# A larger charged supercell loses more at its first wavevector

Put one extra electron in the conduction band of a cubic supercell with edge $L$ and $N$ atoms. It screens the macroscopic field that separates the longitudinal and transverse optic modes, so that $\omega_L^2=\omega_{TO}^2+\Delta F$, where $\Delta$ is the undoped splitting of squares. How does the lost share $1-F$ depend on the cell size?

## Derivation

Treat the carrier density $n=1/L^3$ as a cold, spin-unpolarized free-electron gas of mass $m$ that follows the ions statically, without exchange or correlation. In atomic units, with clamped-ion dielectric constant $\varepsilon_\infty$,

$$\frac{1-F}{F}=\frac{q_s^2}{q^2}\,g(s),\qquad q_s^2=\frac{4mk_F}{\pi\varepsilon_\infty},\qquad s=\frac{q}{2k_F}.$$

Here $k_F=(3\pi^2)^{1/3}/L$ is the Fermi wavevector, and $g$ is the Lindhard function, with $g(0)=1$ and $g\to1/(3s^2)$ at large $s$. The small-$q$ formula sets $g=1$.

**First commensurate wavevector.** For $q=2\pi/L$,

$$s=\frac{\pi}{(3\pi^2)^{1/3}}=\left(\frac{\pi}{3}\right)^{1/3}\approx1.015 .$$

The cell size has cancelled, so $g$ is a constant. With $q_s^2\propto1/L$ and $q^2\propto1/L^2$,

$$\frac{1-F}{F}\propto L\propto N^{1/3}.$$

The loss *grows* with the cell.

**Fixed wavevector.** Once $2k_F$ has fallen well below $q$, the large-$s$ form gives

$$1-F\approx\frac{16\pi m n}{\varepsilon_\infty q^4}\propto\frac1N .$$

## Test

The curves are for a model semiconductor with $m=0.3$, $\varepsilon_\infty=5$ and 75 bohr³ per atom.

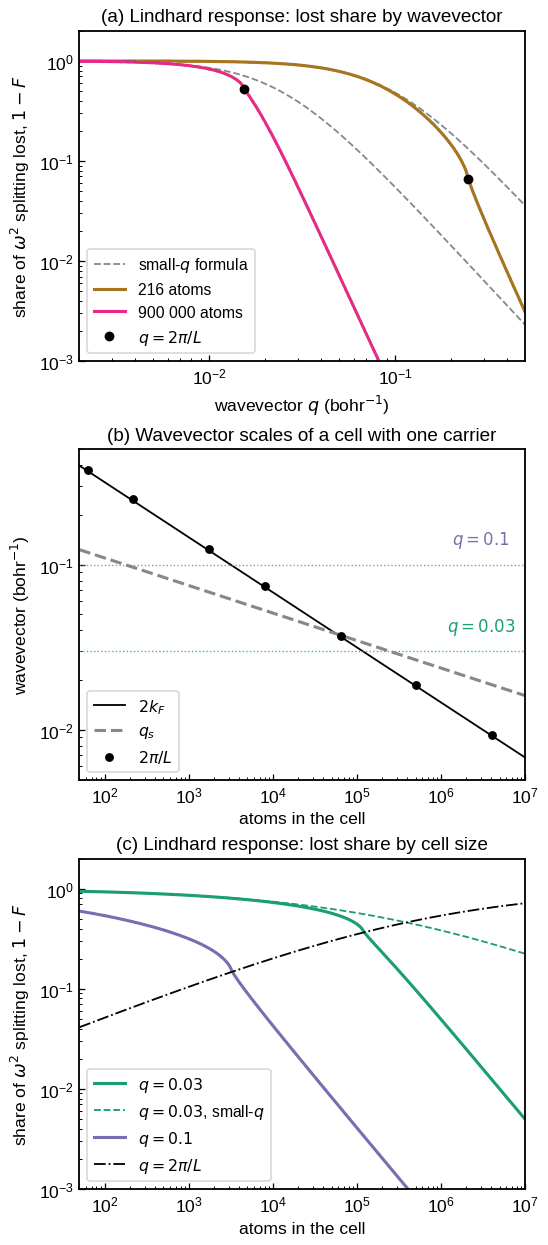

In panel (b), the black points should follow the $2k_F$ line at every size; their 1.5% offset is too small to see.

For the growth law, take the dash-dotted curve in panel (c). At $10^3$ atoms it reads about 0.10, so $(1-F)/F\approx0.10/0.90=0.11$. A thousand times more atoms multiplies this ratio by ten, which predicts a lost share of $1.1/2.1\approx0.52$. Check it against the curve at $10^6$.

For the $1/N$ law, follow the solid $q=0.1$ curve from $10^4$ to $10^5$ atoms and count the decades it descends. The bend before this stretch lies where the $q=0.1$ line meets $2k_F$ in panel (b).

## What the cell size controls

Start where the solid $q=0.1$ curve crosses the dash-dotted one, and double $L$, which means eight times the atoms. The same $q$ is now the cell's second wavevector along the edge, and its loss has dropped nearly tenfold. The new first wavevector has a larger loss than the old one. A convergence test in $L$ should therefore compare cells at one fixed $q$.